# Radial-spring model of bond relaxation and mixing enthalpy in zinc-blende alloys

An isovalent impurity I replaces a cation A in a zinc-blende compound AC. Its bonds to the four neighbouring anions C have a natural length different from that of the host bonds. The neighbours therefore move, and a strain energy remains. This section derives the displacement and the energy from a model of stretched bonds, and then connects the energy with the mixing enthalpy of the alloy $\mathrm{A}_{1-x}\mathrm{I}_x\mathrm{C}$.

## 1. Premises and conventions

1. Both pure compounds, AC and IC, have the zinc-blende structure. Their natural bond lengths are $d_A$ and $d_I$, and the mismatch is
$$\delta = d_I-d_A .$$
It may have either sign.

2. The energy is a sum over nearest-neighbour bonds. A bond stretched by $s$ from its natural length costs $\tfrac12 k s^2$ if it is an A–C bond and $\tfrac12 k' s^2$ if it is an I–C bond, with $k,k'>0$. Bond angles carry no energy.

3. Displacements and mismatch are small compared with the bond length. Bond-length changes are kept to first order in them, and energies to second order.

4. For the single impurity, the second shell, which consists of the twelve nearest cations, stays at its host positions. The impurity and its four anion neighbours are free to move.

5. The lattice is static and the pressure is zero, so enthalpy and energy coincide. Energies of the alloy are stated per formula unit, that is, per cation site.

## 2. Geometry of the tetrahedron

Let $\mathbf e_1,\dots,\mathbf e_4$ be the unit vectors from an anion to its four cations. Up to an overall sign, they are
$$\tfrac{1}{\sqrt3}(1,1,1),\quad \tfrac{1}{\sqrt3}(1,-1,-1),\quad \tfrac{1}{\sqrt3}(-1,1,-1),\quad \tfrac{1}{\sqrt3}(-1,-1,1).$$
Adding components gives
$$\sum_{j=1}^4\mathbf e_j=0,\qquad \mathbf e_j\cdot\mathbf e_l=-\tfrac13\quad(j\ne l). \tag{1}$$
In the sum of the products $e_{ja}e_{jb}$, each diagonal entry receives four terms $\tfrac13$. In each off-diagonal entry, two terms $+\tfrac13$ cancel two terms $-\tfrac13$. Hence, for any vector $\mathbf u$,
$$\sum_{j=1}^4(\mathbf e_j\cdot\mathbf u)^2=\tfrac43|\mathbf u|^2. \tag{2}$$

If the anion moves by $\mathbf u$ while its cations stay at distance $d$, the length of bond $j$ becomes
$$|d\,\mathbf e_j-\mathbf u|=\sqrt{d^2-2d\,\mathbf e_j\cdot\mathbf u+|\mathbf u|^2}= d-\mathbf e_j\cdot\mathbf u+O(|\mathbf u|^2/d). \tag{3}$$
To first order, a bond thus responds to the component of the displacement along it.

## 3. Energy of a single impurity

Let $\mathbf n_i$, with $i=1,\dots,4$, be the unit vector from the impurity site to neighbour $i$. Neighbour $i$ moves by $\mathbf u_i$, and the impurity moves by $\mathbf w$. Before any motion the I–C bond has length $d_A$, which is a stretch of $-\delta$ from its natural length. After the motion its stretch is
$$\mathbf n_i\cdot(\mathbf u_i-\mathbf w)-\delta .$$

The same neighbour has three bonds to second-shell cations, along unit vectors $\mathbf e_{ij}$ with $j=1,2,3$. By equation (3) their stretches are $-\mathbf e_{ij}\cdot\mathbf u_i$. The energy is therefore
$$E=\frac12\sum_{i=1}^4\Big\{k'\big[\mathbf n_i\cdot(\mathbf u_i-\mathbf w)-\delta\big]^2+k\sum_{j=1}^3(\mathbf e_{ij}\cdot\mathbf u_i)^2\Big\}. \tag{4}$$

The fourth bond direction at neighbour $i$ is $-\mathbf n_i$. Subtracting its term from equation (2) gives
$$\sum_{j=1}^3(\mathbf e_{ij}\cdot\mathbf u_i)^2=\tfrac43|\mathbf u_i|^2-(\mathbf n_i\cdot\mathbf u_i)^2 .$$
Write $\mathbf u_i=v_i\mathbf n_i+\mathbf t_i$, where $\mathbf t_i$ is perpendicular to $\mathbf n_i$. Then
$$\sum_{j=1}^3(\mathbf e_{ij}\cdot\mathbf u_i)^2=\tfrac13v_i^2+\tfrac43|\mathbf t_i|^2. \tag{5}$$

The radial coefficient $\tfrac13$ can also be read off bond by bond. Each of the three outer bonds makes an angle with $\mathbf n_i$ whose cosine is $\tfrac13$, so its length changes by $-v_i/3$, and $3\times(1/3)^2=1/3$.

The transverse part $\mathbf t_i$ enters equation (4) through the non-negative term $\tfrac23k|\mathbf t_i|^2$ alone. The minimum therefore has $\mathbf t_i=0$: the neighbours move radially.

## 4. Radial displacement and stored energy

With $\mathbf t_i=0$ and the abbreviation $\delta_i=\delta+\mathbf n_i\cdot\mathbf w$, neighbour $i$ contributes
$$E_i=\tfrac12k'(v_i-\delta_i)^2+\tfrac12\,\tfrac{k}{3}\,v_i^2. \tag{6}$$
This is the energy of two springs that act on one coordinate. The first, of constant $k'$, pulls towards $v_i=\delta_i$. The second, of constant $k/3$, pulls towards $v_i=0$. Setting the derivative to zero,
$$k'(v_i-\delta_i)+\tfrac{k}{3}v_i=0\quad\Longrightarrow\quad v_i=\frac{k'}{k'+k/3}\,\delta_i .$$
The second derivative $k'+k/3$ is positive, so this is a minimum. Insertion into equation (6) gives
$$E_i=\frac12\,\frac{k'(k/3)}{k'+k/3}\,\delta_i^2=\frac12\,\frac{kk'}{3k'+k}\,\delta_i^2. \tag{7}$$

It remains to find the position of the impurity. The vectors $\mathbf n_i$ also obey equations (1) and (2), so
$$\sum_{i=1}^4\delta_i^2=4\delta^2+2\delta\,\mathbf w\cdot\sum_{i=1}^4\mathbf n_i+\sum_{i=1}^4(\mathbf n_i\cdot\mathbf w)^2=4\delta^2+\tfrac43|\mathbf w|^2 .$$
The minimum lies at $\mathbf w=0$. The impurity stays on its site, and all four neighbours move by the same amount $u$:
$$\boxed{\,u=\rho\,\delta,\qquad \rho=\frac{k'}{k'+k/3}=\frac{3k'}{3k'+k}\,} \tag{8}$$
The stored energy is the sum of four equal terms:
$$\boxed{\,E_{\rm I}=\frac{2kk'}{3k'+k}\,\delta^2\,} \tag{9}$$

For equal springs, $k'=k$, these become
$$u=\tfrac34\delta,\qquad E_{\rm I}=\tfrac12k\delta^2. \tag{10}$$

If the neighbours were held at their host positions, each of the four I–C bonds would carry the full mismatch, and the energy would be $E_{\rm unrel}=2k'\delta^2$. Division gives
$$\frac{E_{\rm I}}{E_{\rm unrel}}=\frac{k}{3k'+k}=1-\rho. \tag{11}$$
The fraction of the energy that survives relaxation equals the fraction of the mismatch that the I–C bonds fail to recover. For equal springs it is one quarter.

**Relation to the Keating constant.** In the Keating form, the stretching energy of a bond vector $\mathbf r$ with natural length $d$ is
$$\frac{3\alpha}{8d^2}\,(\mathbf r\cdot\mathbf r-d^2)^2 .$$
For $|\mathbf r|=d+s$, the bracket is $2ds$ to first order. The energy is then $\tfrac32\alpha s^2$, so $k=3\alpha$. With equal springs and no bond-bending term, equation (10) reads $E_{\rm I}=\tfrac32\alpha\delta^2$.

## 5. From one impurity to the mixing enthalpy

The mixing enthalpy per formula unit is
$$\Delta H(x)=H(x)-(1-x)H_{\rm AC}-xH_{\rm IC}.$$
In each pure compound all bonds have their natural length, so the strain energy vanishes there. In this model $\Delta H(x)$ is thus the mean strain energy per formula unit of the alloy.

For finite composition, premise 4 is replaced by the following one. The cations occupy a uniform face-centred cubic lattice, on which A and I are distributed at random. The distance from each cation to an undisplaced anion site is $\bar d$. Every anion relaxes among its four cations, and $\bar d$ takes the value of lowest energy. Because the cations stay on their lattice sites, the anions relax independently of each other.

### Equal springs: all compositions

Consider one anion whose bonds have natural lengths $L_1,\dots,L_4$, each equal to $d_A$ or $d_I$. Let $q_j=\bar d-L_j$ and $Q=\sum_jq_j$. By equation (3), a displacement $\mathbf u$ gives the energy
$$\varepsilon=\frac k2\sum_{j=1}^4(q_j-\mathbf e_j\cdot\mathbf u)^2 .$$
Stationarity requires $\sum_j\mathbf e_j(\mathbf e_j\cdot\mathbf u)=\sum_jq_j\mathbf e_j$. By equation (2) the left side is $\tfrac43\mathbf u$, so
$$\mathbf u=\tfrac34\sum_{l=1}^4q_l\mathbf e_l .$$
Projection on bond $j$, with the scalar products of equation (1), yields
$$\mathbf e_j\cdot\mathbf u=\tfrac34\Big[q_j-\tfrac13(Q-q_j)\Big]=q_j-\tfrac14Q .$$
After relaxation all four bonds therefore have the same stretch, $Q/4$, and the energy of the anion is
$$\varepsilon=\frac k2\cdot4\cdot\frac{Q^2}{16}=\frac k8\,Q^2. \tag{12}$$

If $m$ of the four cations are I, then $Q=4(\bar d-d_A)-m\delta$. For random occupation, $m$ is binomially distributed with mean $4x$ and variance $4x(1-x)$. Hence
$$\langle Q^2\rangle=16\,(\bar d-d_A-x\delta)^2+4x(1-x)\,\delta^2 .$$
The first term vanishes at the optimal lattice size,
$$\bar d=d_A+x\delta, \tag{13}$$
which is Vegard's law. There is one anion per formula unit, so equations (12) and (13) give
$$\boxed{\,\Delta H(x)=\Omega\,x(1-x),\qquad \Omega=\tfrac12k\delta^2=\tfrac32\alpha\delta^2\,} \tag{14}$$
This is the regular-solution form. Its interaction parameter $\Omega$ equals the energy $E_{\rm I}$ stored by a single impurity in equation (10), as the initial slope $\Delta H'(0)=\Omega$ requires.

The mean bond lengths follow from the same stretch $Q/4$. Fix one cation of an anion as I. Its own contribution to $Q$ is $\bar d-d_I$, and the other three cations contribute zero on average by equation (13). The mean I–C length is therefore
$$\bar r_{\rm I}=d_I+\tfrac14(\bar d-d_I)=d_I-\tfrac14(1-x)\delta .$$
The same argument for a host cation gives
$$\bar r_{\rm A}=d_A+\tfrac14(\bar d-d_A)=d_A+\tfrac14x\delta .$$
Each mean bond length moves with composition at one quarter of the slope of $\bar d$, and the two stay apart by $\tfrac34\delta$ at every $x$. For $x\to0$ the first expression becomes $d_A+\tfrac34\delta$, in agreement with equation (10).

The mean bond lengths $\bar r_{\rm I}$ and $\bar r_{\rm A}$ are compared with the lattice distance $\bar d$ in the figure, for equal springs and random occupation; all three are measured from $d_A$ in units of $\delta$. The two bond lengths follow parallel lines, while $\bar d$ rises more steeply from the A–C line at $x=0$ to the I–C line at $x=1$.

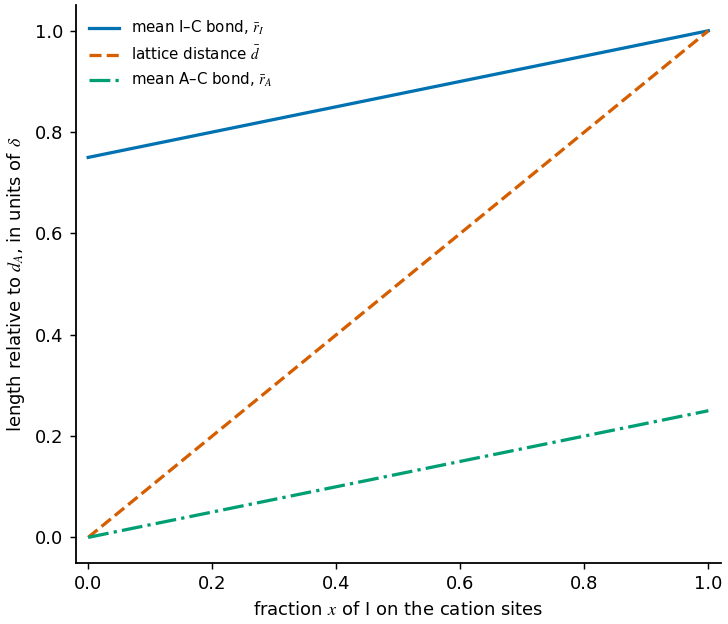

### Unequal springs: the dilute ends

For $k'\ne k$, let $\bar d=d_A+\eta$. At small $x$, an anion has four A neighbours with probability $1-4x+O(x^2)$, and its energy is then $2k\eta^2$. It has exactly one I neighbour with probability $4x+O(x^2)$. Its energy is then $E_{\rm I}/4+O(\eta)$ by equation (7). The mean energy is
$$2k\eta^2+xE_{\rm I}+O(x\eta)+O(x^2).$$
Its minimum lies at $\eta=O(x)$, so $\Delta H(x)=xE_{\rm I}+O(x^2)$. Equation (9) is thus the initial slope of the mixing enthalpy for any pair of spring constants.

At the other end, A is the impurity in IC. Exchanging $k$ with $k'$ and reversing the sign of $\delta$ gives
$$E_{\rm A}=\frac{2kk'}{3k+k'}\,\delta^2,\qquad E_{\rm I}-E_{\rm A}=\frac{4kk'(k-k')}{(3k'+k)(3k+k')}\,\delta^2. \tag{15}$$
For $\delta\neq0$ the two slopes agree if and only if $k'=k$. A single parameter $\Omega$ can therefore describe the whole composition range only for equal springs. Otherwise $E_{\rm I}$ plays the role of $\Omega$ at the AC-rich end.

## 6. What a bond-length reading determines

An EXAFS reading at the absorption edge of a dilute impurity enters here as one number $R$, taken as the mean I–C distance. In the model $R=d_A+u$, so
$$\rho=\frac{R-d_A}{\delta}.$$
Solving equation (8) for the ratio of the springs gives
$$\frac{k'}{k}=\frac{\rho}{3(1-\rho)}. \tag{16}$$
Equation (8) also gives $k'/(3k'+k)=\rho/3$. With this, equation (9) becomes
$$E_{\rm I}=\tfrac23k\,\rho\,\delta^2=\tfrac23k\,\delta\,(R-d_A). \tag{17}$$
At given $k$ and $\delta$, the stored energy is linear in the measured distance, and $k'$ need not be known separately.

## 7. The host spring constant from an optical mode

The constant $k$ can be fixed by a lattice frequency. In the zone-centre optical mode of AC, the two sublattices, with atomic masses $m_A$ and $m_C$, move rigidly against each other. Let $\mathbf y$ be the displacement of the anions relative to the cations. By equation (2) the bond energy per formula unit is
$$\tfrac12k\sum_{j=1}^4(\mathbf e_j\cdot\mathbf y)^2=\tfrac12\cdot\tfrac43k\,|\mathbf y|^2 .$$
The relative motion has the reduced mass $\mu=m_Am_C/(m_A+m_C)$. Its angular frequency $\omega$ therefore obeys
$$\mu\omega^2=\tfrac43k\quad\Longrightarrow\quad k=\tfrac34\mu\omega^2. \tag{18}$$
The premise is that the bond springs supply the whole restoring force. The frequency inserted below is that of the transverse optical (TO) mode, with $\omega=2\pi c\tilde\nu_{\rm TO}$ for the wavenumber $\tilde\nu_{\rm TO}$.

## 8. Numerical illustration: In in GaAs

Here A is Ga, I is In and C is As. The compiled TO wavenumber of GaAs is 271 cm$^{-1}$ (Peng Han, 2011). The atomic masses are 69.723 amu for Ga and 74.922 amu for As. Equation (18) then gives $k=$ 117 N/m, or $\alpha=k/3=$ 39.1 N/m.

The natural bond lengths are assumed parameters of the model: $d_A=$ 2.45 Å for Ga–As and $d_I=$ 2.62 Å for In–As. The mismatch is $\delta=$ 0.17 Å. The In–As springs are assumed equal to the Ga–As springs, $k'=k$.

**Displacement.** Equation (10) gives $u=$ 0.1275 Å. The model's In–As distance in the dilute alloy is $d_A+u=$ 2.5775 Å.

**Energy.** Equation (14) gives $\Omega=$ 106 meV per cation site. Without relaxation the value would be $2k\delta^2=$ 423 meV.

**Comparison with an EXAFS reading.** Let an invented reading at the In edge be $R=$ 2.58 Å with an uncertainty of ±0.01 Å. The possible conclusions are as follows.

| Quantity | $R$ at lower bound | $R$ as read | $R$ at upper bound |
|---|---|---|---|
| $\rho$ | 0.706 | 0.765 | 0.824 |
| $k'/k$ from equation (16) | 0.800 | 1.08 | 1.56 |
| $E_{\rm I}$ from equation (17), meV | 99.5 | 108 | 116 |

The model distance for equal springs lies within the uncertainty of the reading, and the interval for $k'/k$ contains 1. The interval for $R$ excludes both the unrelaxed distance $d_A$ and the full natural length $d_I$. Within the model, this reading is thus compatible with equal springs, a relaxation of three quarters of the mismatch, and $\Omega=$ 106 meV.